\section*{Fourier-mode gains of a ring of coupled heater zones}

\subsection*{Premises and conventions}

A heated ring is divided into $N\ge 3$ identical zones, numbered $j=0,\dots,N-1$. Zone indices are taken modulo $N$, so that zone $N-1$ is a neighbour of zone $0$. The model consists of four premises.

\begin{enumerate}
\item[(P1)] Zone $j$ has a single temperature $T_j$ and a constant heat capacity $C>0$, and it receives the whole power $P_j$ of its own heater.
\item[(P2)] The heat flow from zone $j$ to each neighbour is $g\,(T_j-T_{j\pm1})$, with a constant conductance $g>0$. Zones that are not neighbours exchange no heat.
\item[(P3)] Each zone loses the power $Q(T_j)$ to fixed surroundings, with the same differentiable function $Q$ for all zones. At the operating temperature $T_0$ the loss conductance $h=Q'(T_0)$ is positive. The deviations $\theta_j=T_j-T_0$ and $p_j=P_j-Q(T_0)$ are kept to first order.
\item[(P4)] Under feedback, each temperature is read without lag, and each heater delivers the commanded power without lag or saturation.
\end{enumerate}

The deviations form the column vectors $\boldsymbol\theta$ and $\mathbf p$. In a steady state they are related by the conductance matrix $\mathbf K$ and by its inverse, the gain matrix $\mathbf G$:
\begin{equation}
\mathbf p=\mathbf K\boldsymbol\theta,\qquad \boldsymbol\theta=\mathbf G\mathbf p .
\label{eq:def}
\end{equation}
Fourier mode $m$, with $m=0,\dots,N-1$, is the vector $\mathbf v^{(m)}$ with components
\begin{equation}
v^{(m)}_j=\frac{e^{\mathrm i q_m j}}{\sqrt N},\qquad q_m=\frac{2\pi m}{N}.
\label{eq:mode}
\end{equation}
The amplitude of this mode in a vector $\mathbf x$ is $\hat x_m=\mathbf v^{(m)\dagger}\mathbf x$, where the dagger denotes the conjugate transpose. Norms are Euclidean. The condition number $\kappa$ is the ratio of the largest to the smallest singular value of $\mathbf G$, that is, of the largest to the smallest value of $\|\mathbf G\mathbf p\|/\|\mathbf p\|$ over nonzero $\mathbf p$.

\subsection*{Statement}

Results 1 to 3 hold under (P1) to (P3). Result 4 also uses (P4).

\paragraph{Result 1: mode gains.}
The Fourier modes respond independently of one another. The steady power-to-temperature gain of mode $m$ is
\begin{equation}
G_m=\frac{\hat\theta_m}{\hat p_m}=\frac{1}{\lambda_m},\qquad
\lambda_m=h+4g\sin^2\frac{\pi m}{N},
\label{eq:gain}
\end{equation}
and the mode approaches its steady state with the time constant
\begin{equation}
\tau_m=\frac{C}{\lambda_m}=C\,G_m .
\label{eq:tau}
\end{equation}

\paragraph{Result 2: condition number.}
The gain matrix has the condition number
\begin{equation}
\kappa=
\begin{cases}
1+\dfrac{4g}{h}, & N \text{ even},\\[2ex]
1+\dfrac{4g}{h}\cos^2\dfrac{\pi}{2N}, & N \text{ odd}.
\end{cases}
\label{eq:kappa}
\end{equation}

\paragraph{Result 3: zone-to-zone gains.}
The steady temperature rise of zone $l+n$ per unit power added to zone $l$ is independent of $l$. For $n=0,\dots,N-1$ it equals
\begin{equation}
\Gamma_n=\frac{\cosh[\mu(N/2-n)]}{2g\,\sinh\mu\,\sinh(N\mu/2)},\qquad
\cosh\mu=1+\frac{h}{2g},\quad \mu>0 .
\label{eq:green}
\end{equation}

\paragraph{Result 4: feedback.}
Let $\mathbf r$ hold the deviations of the set points from $T_0$, let $\mathbf e=\mathbf r-\boldsymbol\theta$ be the error, and let $\mathbf z$ be its time integral, so that $\dot{\mathbf z}=\mathbf e$. Identical, separate integral loops, $\mathbf p=k_I\mathbf z$, are stable for every $k_I>0$. The largest gain at which all closed-loop poles are real is $k_I=h^2/(4C)$. At this gain the decay rate $\gamma_0$ of the uniform mode and the smallest decay rate $\gamma_{\min}$ of the ring are
\begin{equation}
\gamma_0=\frac{h}{2C},\qquad
\gamma_{\min}=\frac{\gamma_0}{\kappa+\sqrt{\kappa^2-1}} .
\label{eq:rates}
\end{equation}
The coupled proportional-integral law
\begin{equation}
\mathbf p=\omega\,(C\mathbf e+\mathbf K\mathbf z),\qquad \omega>0,
\label{eq:pi}
\end{equation}
is also stable. Starting from $\boldsymbol\theta=\mathbf z=0$, it makes each zone follow its own set point with the time constant $1/\omega$, independently of the other set points.

\subsection*{Proof}

\subsubsection*{Step 1. The linear heat balance}

By (P1), the energy of zone $j$ changes at the rate $C\dot T_j$. Conservation of energy equates this rate to the heater power minus the loss of (P3) and the two flows of (P2):
\begin{equation}
C\dot T_j=P_j-Q(T_j)-g\,(T_j-T_{j+1})-g\,(T_j-T_{j-1}).
\label{eq:balance}
\end{equation}
The uniform state $T_j=T_0$, $P_j=Q(T_0)$ makes the right side vanish and is therefore a steady state. To first order about it, $Q(T_j)=Q(T_0)+h\theta_j$. The term $Q(T_0)$ cancels against the steady part of $P_j$, and $T_0$ cancels in the temperature differences, which leaves
\begin{equation}
C\dot\theta_j=p_j-(h+2g)\,\theta_j+g\,(\theta_{j+1}+\theta_{j-1}).
\label{eq:linear}
\end{equation}

Define the cyclic shift $\mathbf S$ by $(\mathbf S\mathbf x)_j=x_{j+1}$. It permutes the components, so its transpose is its inverse and $(\mathbf S^{\mathsf T}\mathbf x)_j=x_{j-1}$. With the identity matrix $\mathbf I$, equation~\eqref{eq:linear} becomes
\begin{equation}
C\dot{\boldsymbol\theta}=\mathbf p-\mathbf K\boldsymbol\theta,\qquad
\mathbf K=(h+2g)\,\mathbf I-g\,(\mathbf S+\mathbf S^{\mathsf T}).
\label{eq:matrix}
\end{equation}
Setting $\dot{\boldsymbol\theta}=0$ identifies this $\mathbf K$ with the conductance matrix of~\eqref{eq:def}. It is real and symmetric. For a real vector $\mathbf x$, the relation $\sum_j x_{j+1}^2=\sum_j x_j^2$ allows the terms in $g$ to be collected into squares:
\begin{equation}
\mathbf x^{\mathsf T}\mathbf K\mathbf x=h\sum_{j=0}^{N-1}x_j^2+g\sum_{j=0}^{N-1}(x_{j+1}-x_j)^2 .
\label{eq:form}
\end{equation}
Since $h>0$ and $g>0$, this form is positive for every nonzero $\mathbf x$. Hence $\mathbf K$ is positive definite, and $\mathbf G=\mathbf K^{-1}$ exists.

\subsubsection*{Step 2. Diagonalisation}

The scalar product of two of the vectors~\eqref{eq:mode} is a geometric sum:
\begin{equation}
\mathbf v^{(m)\dagger}\mathbf v^{(m')}=\frac1N\sum_{j=0}^{N-1}\zeta^{\,j},\qquad
\zeta=e^{2\pi\mathrm i(m'-m)/N}.
\label{eq:ortho}
\end{equation}
For $m'=m$ each term is $1$, and the product is $1$. For $m'\ne m$ one has $\zeta\ne1$ and $\zeta^N=1$, so the sum $(1-\zeta^N)/(1-\zeta)$ vanishes. The $N$ modes thus form an orthonormal basis, and any vector satisfies
\begin{equation}
\mathbf x=\sum_{m=0}^{N-1}\hat x_m\mathbf v^{(m)},\qquad
\|\mathbf x\|^2=\sum_{m=0}^{N-1}|\hat x_m|^2 .
\label{eq:parseval}
\end{equation}

Raising $j$ by one in~\eqref{eq:mode} multiplies the component by $e^{\mathrm i q_m}$. This includes the step from zone $N-1$ to zone $0$, because $e^{\mathrm i q_mN}=1$. Therefore $\mathbf S\mathbf v^{(m)}=e^{\mathrm i q_m}\mathbf v^{(m)}$ and $\mathbf S^{\mathsf T}\mathbf v^{(m)}=e^{-\mathrm i q_m}\mathbf v^{(m)}$. Inserting both relations into~\eqref{eq:matrix} gives
\begin{equation}
\begin{aligned}
\mathbf K\mathbf v^{(m)}
&=\left[h+2g-g\left(e^{\mathrm i q_m}+e^{-\mathrm i q_m}\right)\right]\mathbf v^{(m)}\\
&=\left[h+2g\,(1-\cos q_m)\right]\mathbf v^{(m)} .
\end{aligned}
\label{eq:eigen}
\end{equation}
With $1-\cos q=2\sin^2(q/2)$ and $q_m/2=\pi m/N$, the bracket is the quantity $\lambda_m$ of~\eqref{eq:gain}.

Because $\mathbf K$ and $\lambda_m$ are real, the real and imaginary parts of~\eqref{eq:eigen} hold separately. The real patterns $\cos q_mj$ and $\sin q_mj$, and all their linear combinations, are therefore multiplied by $\lambda_m$ under $\mathbf K$. For $m\ge1$, modes $m$ and $N-m$ are complex conjugates and share one eigenvalue. Mode $0$ is the uniform pattern. For even $N$, mode $N/2$ is the alternating pattern, proportional to $(-1)^j$.

\subsubsection*{Step 3. Gains and time constants}

Multiply~\eqref{eq:matrix} from the left by $\mathbf v^{(m)\dagger}$. Since $\mathbf K$ is real and symmetric, $\mathbf v^{(m)\dagger}\mathbf K=\lambda_m\mathbf v^{(m)\dagger}$, and the result is
\begin{equation}
C\,\frac{d\hat\theta_m}{dt}=\hat p_m-\lambda_m\hat\theta_m .
\label{eq:scalar}
\end{equation}
No other mode appears in this equation, so the modes respond independently. For a constant power applied from $t=0$, its solution is
\begin{equation}
\hat\theta_m(t)=\frac{\hat p_m}{\lambda_m}
+\left[\hat\theta_m(0)-\frac{\hat p_m}{\lambda_m}\right]e^{-\lambda_mt/C},
\label{eq:step}
\end{equation}
as substitution confirms. Because $\lambda_m\ge h>0$, the second term decays, with the time constant $C/\lambda_m$, and the amplitude tends to $\hat p_m/\lambda_m$. This proves Result~1.

For the uniform mode the gain is $G_0=1/h$. The steady mean temperature deviation is thus the mean power deviation divided by $h$, whatever the value of $g$. For every other mode the sine in~\eqref{eq:gain} is nonzero, so increasing $g$ lowers both the gain and the time constant.

\subsubsection*{Step 4. The condition number}

Applying~\eqref{eq:parseval} to the steady response gives
\begin{equation}
\frac{\|\mathbf G\mathbf p\|^2}{\|\mathbf p\|^2}
=\frac{\sum_m G_m^2\,|\hat p_m|^2}{\sum_m|\hat p_m|^2}.
\label{eq:ratio}
\end{equation}
The right side is a weighted mean of the numbers $G_m^2$ with non-negative weights. It lies between the smallest and the largest of them, and it reaches either bound when $\mathbf p$ is the corresponding mode. The extreme singular values are therefore the extreme mode gains, and $\kappa=\lambda_{\max}/\lambda_{\min}$.

The function $\sin^2(\pi m/N)$ vanishes at $m=0$, increases up to $m=N/2$ and is symmetric about that point. Thus $\lambda_{\min}=h$, and the largest eigenvalue belongs to the integer $m$ nearest to $N/2$. For even $N$ this is $N/2$ itself, where the sine equals $1$ and $\lambda_{\max}=h+4g$. For odd $N$ the nearest integers are $(N\pm1)/2$, and
\begin{equation}
\lambda_{\max}=h+4g\sin^2\!\left(\frac\pi2\pm\frac{\pi}{2N}\right)=h+4g\cos^2\frac{\pi}{2N}.
\label{eq:odd}
\end{equation}
Division by $h$ proves Result~2. By~\eqref{eq:tau}, $\kappa$ is also the ratio of the longest to the shortest time constant.

The condition number bounds the effect of a power error. Let a nonzero power pattern $\mathbf p$ produce $\boldsymbol\theta$, and let an error $\delta\mathbf p$ add $\delta\boldsymbol\theta$. Equation~\eqref{eq:ratio} gives $\|\delta\boldsymbol\theta\|\le\|\delta\mathbf p\|/h$ and $\|\boldsymbol\theta\|\ge\|\mathbf p\|/\lambda_{\max}$. Dividing the first inequality by the second yields
\begin{equation}
\frac{\|\delta\boldsymbol\theta\|}{\|\boldsymbol\theta\|}\le\kappa\,\frac{\|\delta\mathbf p\|}{\|\mathbf p\|}.
\label{eq:bound}
\end{equation}
For even $N$, equality is reached when the intended pattern alternates and the error is uniform.

\subsubsection*{Step 5. The entries of the gain matrix}

The coefficients in~\eqref{eq:linear} are the same for all zones, so it suffices to apply unit power to zone $0$. The steady response then satisfies
\begin{equation}
(h+2g)\,\Gamma_n-g\,(\Gamma_{n+1}+\Gamma_{n-1})=\delta_{n0},
\label{eq:difference}
\end{equation}
where $\delta_{n0}$ is the Kronecker symbol and indices are taken modulo $N$. The definition of $\mu$ in~\eqref{eq:green} is equivalent to $h+2g=2g\cosh\mu$.

Take the trial sequence $u_n=\cosh[\mu(N/2-n)]$ for $n=0,\dots,N$. It has $u_N=u_0$ and so defines a pattern on the ring. The addition theorem for the hyperbolic cosine gives $u_{n+1}+u_{n-1}=2u_n\cosh\mu$ for $1\le n\le N-1$, so the left side of~\eqref{eq:difference}, evaluated with $u$, vanishes in these zones. The two neighbours of zone $0$ have the equal values $u_1=u_{N-1}=\cosh(N\mu/2-\mu)$. There the left side is
\begin{equation}
2g\left[\cosh\mu\,\cosh\frac{N\mu}{2}-\cosh\!\left(\frac{N\mu}{2}-\mu\right)\right]
=2g\,\sinh\mu\,\sinh\frac{N\mu}{2}.
\label{eq:source}
\end{equation}
Dividing $u_n$ by this constant gives a solution of~\eqref{eq:difference}, which is unique because $\mathbf K$ is invertible. This proves Result~3.

All $\Gamma_n$ are positive, and they decrease with distance from the heated zone up to the opposite side of the ring. Summing~\eqref{eq:difference} over $n$ cancels the terms in $g$ and leaves
\begin{equation}
h\sum_{n=0}^{N-1}\Gamma_n=1 .
\label{eq:sum}
\end{equation}
The product $h\Gamma_n$ is thus the fraction of the added power that reaches the surroundings through zone $n$.

\subsubsection*{Step 6. Feedback}

For separate integral loops, insert $\hat p_m=k_I\hat z_m$ into~\eqref{eq:scalar}, differentiate once, and use $d\hat z_m/dt=\hat r_m-\hat\theta_m$:
\begin{equation}
C\,\frac{d^2\hat\theta_m}{dt^2}+\lambda_m\frac{d\hat\theta_m}{dt}+k_I\hat\theta_m=k_I\hat r_m .
\label{eq:loop}
\end{equation}
The poles are the values of $s$ for which $e^{st}$ solves the homogeneous equation, namely
\begin{equation}
s_\pm=\frac{-\lambda_m\pm\sqrt{\lambda_m^2-4Ck_I}}{2C}.
\label{eq:poles}
\end{equation}
For $k_I>0$ the square root is either imaginary or smaller than $\lambda_m$, so both poles have negative real parts. They are real when $k_I\le\lambda_m^2/(4C)$. The uniform mode has the smallest $\lambda_m$ and sets the limit $k_I\le h^2/(4C)$ for the whole ring.

Within this limit, multiplying the numerator and denominator of $-s_+$ by $\lambda_m+\sqrt{\lambda_m^2-4Ck_I}$ gives the slower decay rate of mode $m$:
\begin{equation}
\gamma_m=-s_+=\frac{2k_I}{\lambda_m+\sqrt{\lambda_m^2-4Ck_I}}.
\label{eq:slow}
\end{equation}
This rate increases with $k_I$ and decreases with $\lambda_m$. Setting $k_I=h^2/(4C)$, first with $\lambda_m=h$ and then with $\lambda_m=\kappa h$, gives the two rates in~\eqref{eq:rates}. No gain that keeps all poles real makes the slowest mode decay faster than this $\gamma_{\min}$.

For the coupled law, insert~\eqref{eq:pi} into~\eqref{eq:matrix} and replace $\mathbf e$ by $\dot{\mathbf z}$. In terms of $\mathbf y=\boldsymbol\theta-\omega\mathbf z$, the closed loop is
\begin{equation}
C\dot{\mathbf y}=-\mathbf K\mathbf y,\qquad
\dot{\mathbf z}=\mathbf r-\mathbf y-\omega\mathbf z .
\label{eq:cascade}
\end{equation}
The first equation has the poles $-1/\tau_m$, and the second adds the pole $-\omega$, so the loop is stable. If $\boldsymbol\theta$ and $\mathbf z$ start from zero, $\mathbf y$ stays zero. Then $\boldsymbol\theta=\omega\mathbf z$, and differentiation gives $\dot\theta_j=\omega\,(r_j-\theta_j)$ for each zone separately. This completes the proof of Result~4.

For a constant $\mathbf r$ applied at $t=0$, the temperatures and the powers $\mathbf p=C\dot{\boldsymbol\theta}+\mathbf K\boldsymbol\theta$ under the coupled law are
\begin{equation}
\boldsymbol\theta=\left(1-e^{-\omega t}\right)\mathbf r,\qquad
\mathbf p=e^{-\omega t}\,\omega C\,\mathbf r+\left(1-e^{-\omega t}\right)\mathbf K\mathbf r .
\label{eq:response}
\end{equation}
Each heater therefore moves monotonically from its component of $\omega C\mathbf r$ to its component of $\mathbf K\mathbf r$.

\subsection*{Illustration: ten heater sectors in an epitaxy susceptor}

A graphite epitaxy susceptor is modelled as a flat annulus of $N=10$ sectors obeying (P1) to (P4). It operates at $T_0=1400$~K inside walls at $T_w=600$~K. The assumed dimensions are a mean radius $R=100$~mm, a radial width $w=40$~mm and a thickness $b=20$~mm. The assumed thermal parameters are a conductivity $k_{\mathrm{th}}=60$~W/(m\,K), a volumetric heat capacity $c_V=3$~J/(cm$^3$\,K) and an effective emissivity $\varepsilon=0.2$ for exchange with the walls. All results below belong to this model.

The arc between sector centres is $L=2\pi R/N=62.8$~mm, and each flat face of a sector has the area $wL$. The link between neighbours is taken to be a bar of length $L$ and cross-section $wb$. The loss is taken to be radiation from the two flat faces according to the Stefan--Boltzmann law, with constant $\sigma$, so that $Q(T)=2\varepsilon\sigma wL\,(T^4-T_w^4)$. Differentiating $Q$ at $T_0$ gives $h$, and the three zone parameters are
\begin{equation}
h=8\varepsilon\sigma wL\,T_0^3,\qquad
g=\frac{k_{\mathrm{th}}wb}{L},\qquad
C=c_V\,wLb .
\label{eq:parameters}
\end{equation}
Their values are $h=0.626$~W/K, $g=0.764$~W/K and $C=151$~J/K. The steady power is $Q(T_0)=212$~W per sector. Equations~\eqref{eq:gain} and~\eqref{eq:tau} give six distinct gains and time constants.

\begin{center}
\begin{tabular}{lccc}
\hline
Mode $m$ & $\lambda_m$ (W/K) & $G_m$ (K/W) & $\tau_m$ (s)\\
\hline
0 & 0.626 & 1.60 & 241\\
1, 9 & 0.917 & 1.09 & 164\\
2, 8 & 1.68 & 0.595 & 89.7\\
3, 7 & 2.63 & 0.381 & 57.4\\
4, 6 & 3.39 & 0.295 & 44.5\\
5 & 3.68 & 0.272 & 41.0\\
\hline
\end{tabular}
\end{center}

Since $N$ is even, equations~\eqref{eq:kappa} and~\eqref{eq:parameters} give
\begin{equation}
\kappa=1+\frac{4g}{h}=1+\frac{k_{\mathrm{th}}\,b\,N^2}{8\pi^2\varepsilon\sigma T_0^3R^2}=5.88,
\label{eq:number}
\end{equation}
in which the radial width has cancelled. A uniform rise of 1~K requires 0.626~W more in each sector, whereas an alternating pattern of $\pm1$~K requires $\pm3.68$~W.

Equation~\eqref{eq:green} gives $\mu=0.877$. Power added to one sector raises that sector by $\Gamma_0=0.659$~K/W, each neighbour by $\Gamma_1=0.275$~K/W and the opposite sector by $\Gamma_5=0.0165$~K/W. By~\eqref{eq:sum}, the heated sector radiates 41.2\% of the added power, and the other nine radiate the rest.

With separate integral loops at $k_I=h^2/(4C)$, the uniform mode has a decay time $1/\gamma_0$ of 482~s. The alternating mode has a decay time $1/\gamma_{\min}$ of 5630~s, longer by the factor 11.7. With the coupled law~\eqref{eq:pi} and an assumed design value $1/\omega=60$~s, all ten modes follow their set points with that one time constant.

The poles~\eqref{eq:poles} of Step 6 show what limits the separate loops: the figure plots the slower decay rate $-\mathrm{Re}\,s_+$ of modes $0$, $1$, $2$ and $5$ against $k_I$, with $h=0.626$~W/K, $g=0.764$~W/K and $C=151$~J/K held fixed. Each rate rises until the two poles of its mode meet at $k_I=\lambda_m^2/(4C)$, beyond which the mode oscillates and its rate stays at $\lambda_m/(2C)$. The uniform mode reaches this point at the marked gain, where the alternating mode is slower by the factor 11.7 and would need a gain $\kappa^2=34.6$ times as large to reach its own.

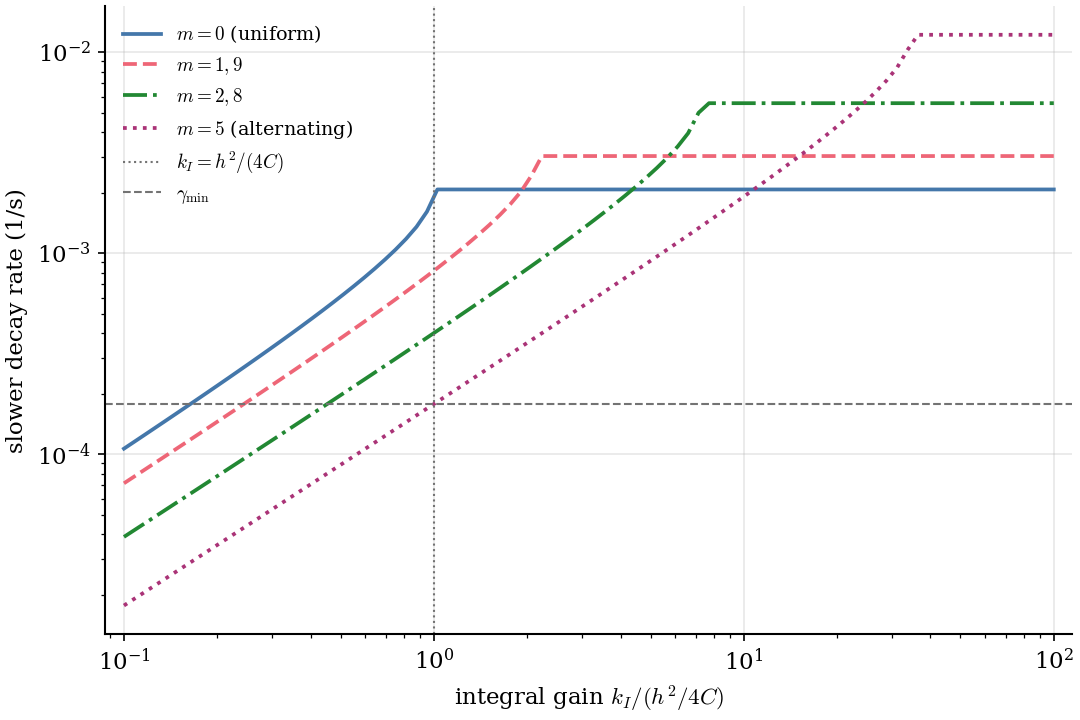

When the set point of one sector is raised by 1~K under the coupled law, equation~\eqref{eq:response} shows that its extra power starts at 2.51~W and settles at 2.15~W. The power of each neighbour falls gradually by 0.764~W, which is less than $Q(T_0)$, so all heater powers remain positive. The other seven heaters keep their steady power, and the nine sectors with unchanged set points stay at $T_0$.